# Appendix: Spin-orbit and crystal-field splitting of a p-like band edge

## 1. Result and conventions

A p-like band edge consists of three orbital states $|X\rangle,|Y\rangle,|Z\rangle$ at wave vector zero. They are real functions that transform as the components of a polar vector, and each carries spin 1/2. Coupling of these six states to other bands is left out. Angular momenta are measured in units of $\hbar$, so that $\mathbf S=\boldsymbol\sigma/2$, and within the triplet

$$(L_k)_{ab}=-i\epsilon_{kab},\qquad a,b,k\in\{x,y,z\}.$$

Double-valued representations carry Koster's labels. In the cubic group $T_d$ the vector representation is called $\Gamma_{15}$, and spin 1/2 is $\Gamma_6$. In the wurtzite point group $C_{6v}$, with $z$ along the $c$ axis, $|Z\rangle$ is $\Gamma_1$, the pair $|X\rangle,|Y\rangle$ is $\Gamma_5$, and spin 1/2 is $\Gamma_7$.

**Cubic edge.** With $H_{so}=\lambda\,\mathbf L\cdot\mathbf S$,

$$\Gamma_{15}\otimes\Gamma_6=\Gamma_8\oplus\Gamma_7,\qquad E(\Gamma_8)-E(\Gamma_7)=\tfrac32\lambda\equiv\Delta_{so}.\tag{1}$$

**Uniaxial edge.** Let $\Delta_{cr}$ be the energy of the pair $|X\rangle,|Y\rangle$ minus that of $|Z\rangle$ in the absence of spin-orbit coupling. The quasi-cubic model keeps the isotropic form $\lambda\,\mathbf L\cdot\mathbf S$ and adds this crystal field:

$$H=\lambda\,\mathbf L\cdot\mathbf S-\Delta_{cr}|Z\rangle\langle Z|.\tag{2}$$

Its levels are one $\Gamma_9$ doublet and two $\Gamma_7$ doublets. Measured from $\Gamma_9$, the latter lie at

$$E_\pm=-\frac{\Delta_{so}+\Delta_{cr}}2\pm\frac12\sqrt{(\Delta_{so}+\Delta_{cr})^2-\frac83\Delta_{so}\Delta_{cr}}.\tag{3}$$

**Origin of the isotropic form.** Take a spin-orbit operator linear in spin, $\sum_kV_kS_k$, with spin-free Hermitian $V_k$. Time reversal changes the sign of $S_k$, so invariance requires $V_k$ to be odd as well. In a basis of real orbitals an odd operator has an imaginary matrix. A Hermitian imaginary matrix is antisymmetric, and every antisymmetric $3\times3$ matrix is a combination of those of $L_x,L_y,L_z$. Under $T_d$ both $\mathbf L$ and $\mathbf S$ transform as the same irreducible axial vector. By Schur's lemma the invariant bilinear form is $\lambda\,\mathbf L\cdot\mathbf S$, with one real constant.

## 2. First derivation: characters and a secular determinant

### Cubic labels

An improper operation is inversion times a rotation, and the rotation alone acts on spin. The characters in $T_d$ are as follows; a further rotation by $2\pi$ reverses the sign of every double-valued character.

| Representation | $E$ | $C_3$ | $C_2$ | $S_4$ | $\sigma_d$ |
|---|---|---|---|---|---|
| $\Gamma_{15}$ | 3 | 0 | −1 | −1 | 1 |
| $\Gamma_6$ | 2 | 1 | 0 | $\sqrt2$ | 0 |
| $\Gamma_7$ | 2 | 1 | 0 | $-\sqrt2$ | 0 |
| $\Gamma_8$ | 4 | −1 | 0 | 0 | 0 |
| $\Gamma_{15}\otimes\Gamma_6$ | 6 | 0 | 0 | $-\sqrt2$ | 0 |

The last row is the product of the first two and equals the sum of the $\Gamma_7$ and $\Gamma_8$ rows. Since characters determine a representation up to equivalence, the decomposition in (1) follows.

### Cubic energies

Let $|m,s\rangle$ denote a state with $L_z=m$ and spin $s=\uparrow,\downarrow$, and write

$$\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12(L_+S_-+L_-S_+).$$

This operator conserves $m_j=m+m_s$. The state $|1,\uparrow\rangle$ is alone at $m_j=3/2$, and its eigenvalue is $1/2$. At $m_j=1/2$ the basis $|1,\downarrow\rangle,|0,\uparrow\rangle$ gives

$$\mathbf L\cdot\mathbf S\to\begin{pmatrix}-\frac12&\frac1{\sqrt2}\\ \frac1{\sqrt2}&0\end{pmatrix},$$

because $L_-|1\rangle=\sqrt2\,|0\rangle$. Its characteristic equation is

$$x^2+\tfrac12x-\tfrac12=(x-\tfrac12)(x+1)=0.$$

Time reversal supplies the same eigenvalues at negative $m_j$. Hence $\mathbf L\cdot\mathbf S=1/2$ occurs four times and $-1$ twice. The dimensions 4 and 2 identify these levels as $\Gamma_8$ at $\lambda/2$ and $\Gamma_7$ at $-\lambda$. Their difference is $3\lambda/2$.

### Uniaxial labels

Under a rotation by $\varphi$ about $c$, the $C_{6v}$ representations $\Gamma_7$ and $\Gamma_9$ have characters $2\cos(\varphi/2)$ and $2\cos(3\varphi/2)$. Both have zero character for reflections. The orbital pair has character $2\cos\varphi$, and

$$2\cos\varphi\;2\cos\frac\varphi2=2\cos\frac{3\varphi}2+2\cos\frac\varphi2 .$$

Therefore $\Gamma_5\otimes\Gamma_7=\Gamma_9\oplus\Gamma_7$, while the orbital singlet gives $\Gamma_1\otimes\Gamma_7=\Gamma_7$. States with $m_j=\pm3/2$ belong to $\Gamma_9$, and those with $m_j=\pm1/2$ belong to $\Gamma_7$.

### Uniaxial energies

The operator $\mathbf L\cdot\mathbf S$ is unchanged by a joint rotation of orbital and spin axes, so $c$ may serve as the quantisation axis. The crystal field in (2) also conserves $m_j$. Since $|1,\uparrow\rangle$ contains no $|Z\rangle$, the $\Gamma_9$ energy is $\lambda/2=\Delta_{so}/3$.

Subtracting this energy from the $m_j=1/2$ block, and using $\lambda=2\Delta_{so}/3$, gives

$$h=\begin{pmatrix}-\frac23\Delta_{so}&\frac{\sqrt2}3\Delta_{so}\\[2pt] \frac{\sqrt2}3\Delta_{so}&-\Delta_{cr}-\frac13\Delta_{so}\end{pmatrix}.\tag{4}$$

Its trace and determinant are

$$\operatorname{tr}h=-(\Delta_{so}+\Delta_{cr}),$$

$$\det h=\frac23\Delta_{so}\Delta_{cr}+\frac29\Delta_{so}^2-\frac29\Delta_{so}^2=\frac23\Delta_{so}\Delta_{cr}.$$

The secular equation is thus

$$E^2+(\Delta_{so}+\Delta_{cr})E+\frac23\Delta_{so}\Delta_{cr}=0,\tag{5}$$

and its roots are (3). The block at $m_j=-1/2$ is the time-reversed partner, so each root is a doublet.

## 3. Second derivation: the geometry of two projectors

### Spin-orbit coupling as a projector

Write a state as $\sum_a|a\rangle\psi_a$, where $a=x,y,z$ and each $\psi_a$ is a two-component spinor. Operators on the six states are then $3\times3$ arrays of $2\times2$ matrices. The Pauli product

$$\sigma_a\sigma_b=\delta_{ab}+i\sum_k\epsilon_{abk}\sigma_k$$

and the cyclic symmetry of $\epsilon$ give

$$(2\mathbf L\cdot\mathbf S)_{ab}=-i\sum_k\epsilon_{kab}\sigma_k=\delta_{ab}-\sigma_a\sigma_b.$$

Define $P_{ab}=\sigma_a\sigma_b/3$. This array is Hermitian, and

$$(P^2)_{ab}=\frac19\sum_c\sigma_a\sigma_c\sigma_c\sigma_b=\frac39\sigma_a\sigma_b=P_{ab}.$$

So $P$ is an orthogonal projector. Its trace is $\frac13\sum_a\operatorname{tr}\sigma_a^2=2$, which is its rank. The spin-orbit operator becomes

$$\lambda\,\mathbf L\cdot\mathbf S=\frac\lambda2-\frac{3\lambda}2P=\frac{\Delta_{so}}3-\Delta_{so}P.\tag{6}$$

It has a twofold level lying $3\lambda/2$ below a fourfold level, without any diagonalisation.

### Cubic labels from the range of the projector

The range of $P$ consists of the states $\psi_a=\sigma_a\chi/\sqrt3$ with an arbitrary spinor $\chi$. Let a symmetry operation act on vectors by $O=(\det O)R$, with $R$ a proper rotation, and on spin by $U$, where $U\sigma_bU^{-1}=\sum_cR_{cb}\sigma_c$. Then

$$\sum_bO_{ab}U\sigma_b\chi=(\det O)\sum_{bc}R_{ab}R_{cb}\sigma_cU\chi=(\det O)\,\sigma_aU\chi .$$

The range therefore transforms as spin 1/2 times the sign of the determinant. For $S_4$ its character is $-\sqrt2$, which identifies $\Gamma_7$.

The complement has dimension 4. Under $C_3$ its character is that of all six states, $0\times1$, minus that of $\Gamma_7$, which is 1; the result is −1. Two doublets drawn from $\Gamma_6$ and $\Gamma_7$ would give 2. The complement is therefore the remaining double-valued representation, $\Gamma_8$, and (1) is established.

### The crystal field as a second projector

Let $\mathbf n$ be the unit vector along $c$, in any orientation relative to the axes $x,y,z$. The crystal field shifts the orbital state along $\mathbf n$ by $-\Delta_{cr}$, so it equals $-\Delta_{cr}Q$ with $Q_{ab}=n_an_b$. This $Q$ is also an orthogonal projector of rank 2. The Hamiltonian is

$$H=\frac{\Delta_{so}}3-W,\qquad W=\Delta_{so}P+\Delta_{cr}Q.\tag{7}$$

For a normalised spinor $\chi$ define two normalised states,

$$u_a=\frac1{\sqrt3}\sigma_a\chi,\qquad v_a=n_a(\mathbf n\cdot\boldsymbol\sigma)\chi .$$

The first lies in the range of $P$, the second in that of $Q$. Because $(\mathbf n\cdot\boldsymbol\sigma)^2=1$,

$$\langle u|v\rangle=\frac1{\sqrt3},\qquad Pv=\frac u{\sqrt3},\qquad Qu=\frac v{\sqrt3}.\tag{8}$$

The plane spanned by $u$ and $v$ is mapped into itself by both projectors. The squared cosine of the angle between their ranges is $1/3$ for every $\mathbf n$.

### Energies from the two projectors

From (8),

$$Wu=\Delta_{so}u+\frac{\Delta_{cr}}{\sqrt3}v,\qquad Wv=\frac{\Delta_{so}}{\sqrt3}u+\Delta_{cr}v.$$

In the basis $u,v$, which need not be orthogonal for this purpose, $W$ is represented by

$$\begin{pmatrix}\Delta_{so}&\Delta_{so}/\sqrt3\\ \Delta_{cr}/\sqrt3&\Delta_{cr}\end{pmatrix},$$

with trace $\Delta_{so}+\Delta_{cr}$ and determinant $(1-\frac13)\Delta_{so}\Delta_{cr}$. Its eigenvalues $w$ satisfy

$$w^2-(\Delta_{so}+\Delta_{cr})w+\frac23\Delta_{so}\Delta_{cr}=0.$$

Two orthogonal choices of $\chi$ give two orthogonal planes, so each $w$ occurs twice. The planes fill four of the six dimensions. The remaining two states are orthogonal to both ranges, and there $W=0$. Measured from this last doublet, the other energies are $E=-w$, which is (3). The factor $8/3$ is four times the squared sine of the angle between the ranges.

### Uniaxial labels from the two projectors

The vector $\mathbf n$ is invariant under $C_{6v}$, so the range of $Q$ transforms as spin 1/2, that is, as $\Gamma_7$. The range of $P$ acquires the extra sign $\det O$. This affects reflections, whose spin character is zero, and so the range of $P$ is $\Gamma_7$ too. For a rotation by $\varphi$ the remaining doublet has character

$$(1+2\cos\varphi)\,2\cos\frac\varphi2-4\cos\frac\varphi2=2\cos\frac{3\varphi}2,$$

which is $\Gamma_9$.

## 4. Consequences

**Order and connectivity.** By (5), $E_+E_-=\frac23\Delta_{so}\Delta_{cr}$ and $E_++E_-=-(\Delta_{so}+\Delta_{cr})$. If both parameters are positive, both $\Gamma_7$ levels lie below $\Gamma_9$. At fixed $\Delta_{so}>0$, the upper $\Gamma_7$ level meets $\Gamma_9$ at $\Delta_{cr}=0$, where they form the cubic $\Gamma_8$, and lies above it for $\Delta_{cr}<0$. The two $\Gamma_7$ levels are separated by

$$D=E_+-E_-=\sqrt{\left(\Delta_{cr}-\tfrac13\Delta_{so}\right)^2+\tfrac89\Delta_{so}^2},\tag{9}$$

so they do not meet for any $\Delta_{cr}$ when $\Delta_{so}\ne0$.

The upper $\Gamma_7$ level crosses $\Gamma_9$ at $\Delta_{cr}=0$, whereas the two $\Gamma_7$ levels avoid each other. The figure shows this with the energies (3), measured from $\Gamma_9$ in units of a fixed $\Delta_{so}>0$, as functions of $\Delta_{cr}/\Delta_{so}$. The two $\Gamma_7$ curves come closest at $\Delta_{cr}=\Delta_{so}/3$, where (9) leaves a separation of 0.943 $\Delta_{so}$.

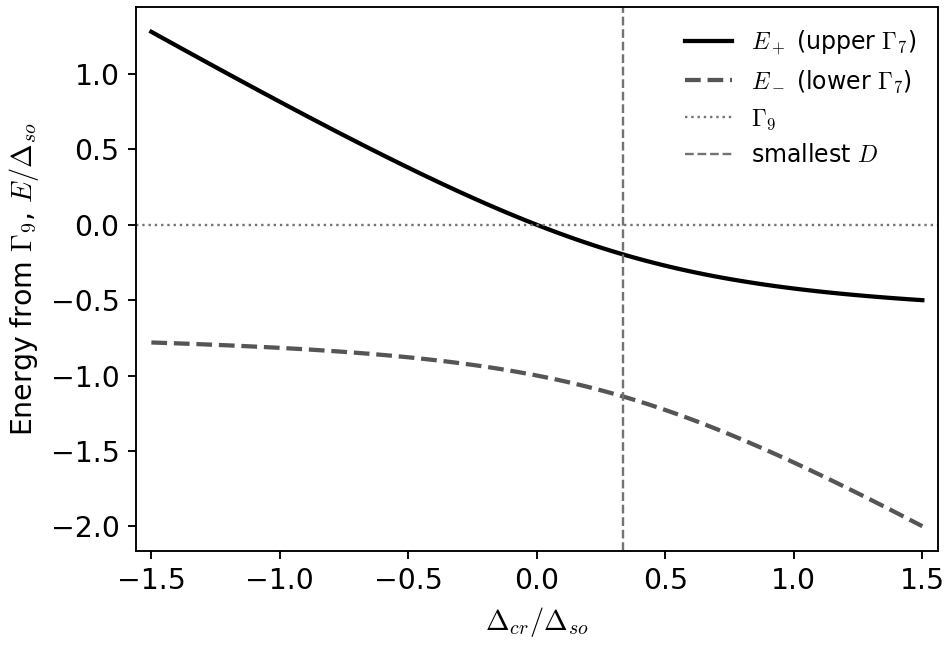

**Weak crystal field.** For $\Delta_{so}>0$, expansion of (3) to first order in $\Delta_{cr}$ gives $E_+=-\frac23\Delta_{cr}$ and $E_-=-\Delta_{so}-\frac13\Delta_{cr}$.

**Exchange of the parameters.** Equation (3) is symmetric in $\Delta_{so}$ and $\Delta_{cr}$. The two signed energies $E_\pm$, measured from an identified $\Gamma_9$ level, therefore fix the pair of values but not their assignment. The orbital composition distinguishes the assignments when the two values differ. By the Hellmann–Feynman theorem the weight of $|Z\rangle$ in the upper $\Gamma_7$ state is

$$w_Z=-\frac{\partial E_+}{\partial\Delta_{cr}}=\frac12-\frac{\Delta_{cr}-\frac13\Delta_{so}}{2D}.\tag{10}$$

Exchanging the parameters leaves $D$ unchanged and lowers $w_Z$ by $2(\Delta_{so}-\Delta_{cr})/(3D)$.

## 5. Model edges for wurtzite CdS and CdSe

The values of $\Delta_{so}$ and $\Delta_{cr}$ below are assumed parameters of two model triplets. The band gaps are compiled values (Abedi 2022). Each gap is assigned, as a further premise, to the transition from $\Gamma_9$ to a conduction edge at zero wave vector. The transitions from the $\Gamma_7$ levels then lie at the gap minus $E_\pm$. They and all splittings in the table are results of the models.

| Quantity | CdS model | CdSe model |
|---|---|---|
| Assumed $\Delta_{so}$ (meV) | 60 | 400 |
| Assumed $\Delta_{cr}$ (meV) | 30 | 40 |
| $E_+$ (meV) | -16.3 | -25.7 |
| $E_-$ (meV) | -73.7 | -414.3 |
| $w_Z$ of the upper $\Gamma_7$ | 0.413 | 0.620 |
| Gap, from $\Gamma_9$ (eV) | 2.482 | 1.732 |
| Transition from upper $\Gamma_7$ (eV) | 2.498 | 1.758 |
| Transition from lower $\Gamma_7$ (eV) | 2.556 | 2.146 |

The first-order value $-\frac23\Delta_{cr}$ exceeds $E_+$ in magnitude by 22.9 percent in the CdS model and by 3.56 percent in the CdSe model. The relative error is smaller in the second, whose ratio $\Delta_{cr}/\Delta_{so}$ is smaller.

Exchanging the two parameters of the CdS model reproduces its three levels but changes $w_Z$ from 0.413 to 0.065. The level positions and the orbital composition together select one assignment.

## 6. What each route assumes

**Both routes** assume an isolated triplet of real p-like orbitals at zero wave vector, time-reversal symmetry, and a spin-orbit operator linear in spin. For the uniaxial edge both add the quasi-cubic premise: one constant $\lambda$ describes all components of the coupling. The signs and relative size of $\Delta_{so}$ and $\Delta_{cr}$ are free in (3).

**The first route** assumes an axis about which $m_j$ is conserved, and takes it as the quantisation axis. It does not need the quasi-cubic premise in order to reduce the problem to $2\times2$ blocks. The symmetry $C_{6v}$ permits two spin-orbit constants,

$$H_{so}=\lambda_\parallel L_zS_z+\lambda_\perp(L_xS_x+L_yS_y),$$

since the other combination that is invariant under rotations about $c$, $L_xS_y-L_yS_x$, changes sign under a vertical reflection. The steps that lead to (5) in Section 2 then place the $\Gamma_7$ levels, measured from $\Gamma_9$, at

$$E_\pm=-\frac12\left(\Delta_{cr}+\frac32\lambda_\parallel\right)\pm\frac12\sqrt{\left(\Delta_{cr}-\frac12\lambda_\parallel\right)^2+2\lambda_\perp^2}.\tag{11}$$

Setting $\lambda_\parallel=\lambda_\perp=\frac23\Delta_{so}$ returns (3).

**The second route** assumes no quantisation axis and no orientation of $c$ relative to the orbital axes. It uses the quasi-cubic premise from the start, because (6) turns the isotropic coupling into a constant plus one projector. With unequal constants the additional term is $(\lambda_\parallel-\lambda_\perp)L_zS_z$, which is not a combination of $1$, $P$ and $Q$. Indeed, $L_zS_z$ does not connect $|1,\downarrow\rangle$ with $|0,\uparrow\rangle$, whereas $P$ does, so $P$ cannot enter such a combination. The operators $1$ and $Q$ take equal values on $|1,\uparrow\rangle$ and $|1,\downarrow\rangle$, whereas $L_zS_z$ takes opposite ones. The two-projector construction therefore rests on $\lambda_\parallel=\lambda_\perp$, while the block reduction of the first route requires only the conservation of $m_j$ and time reversal.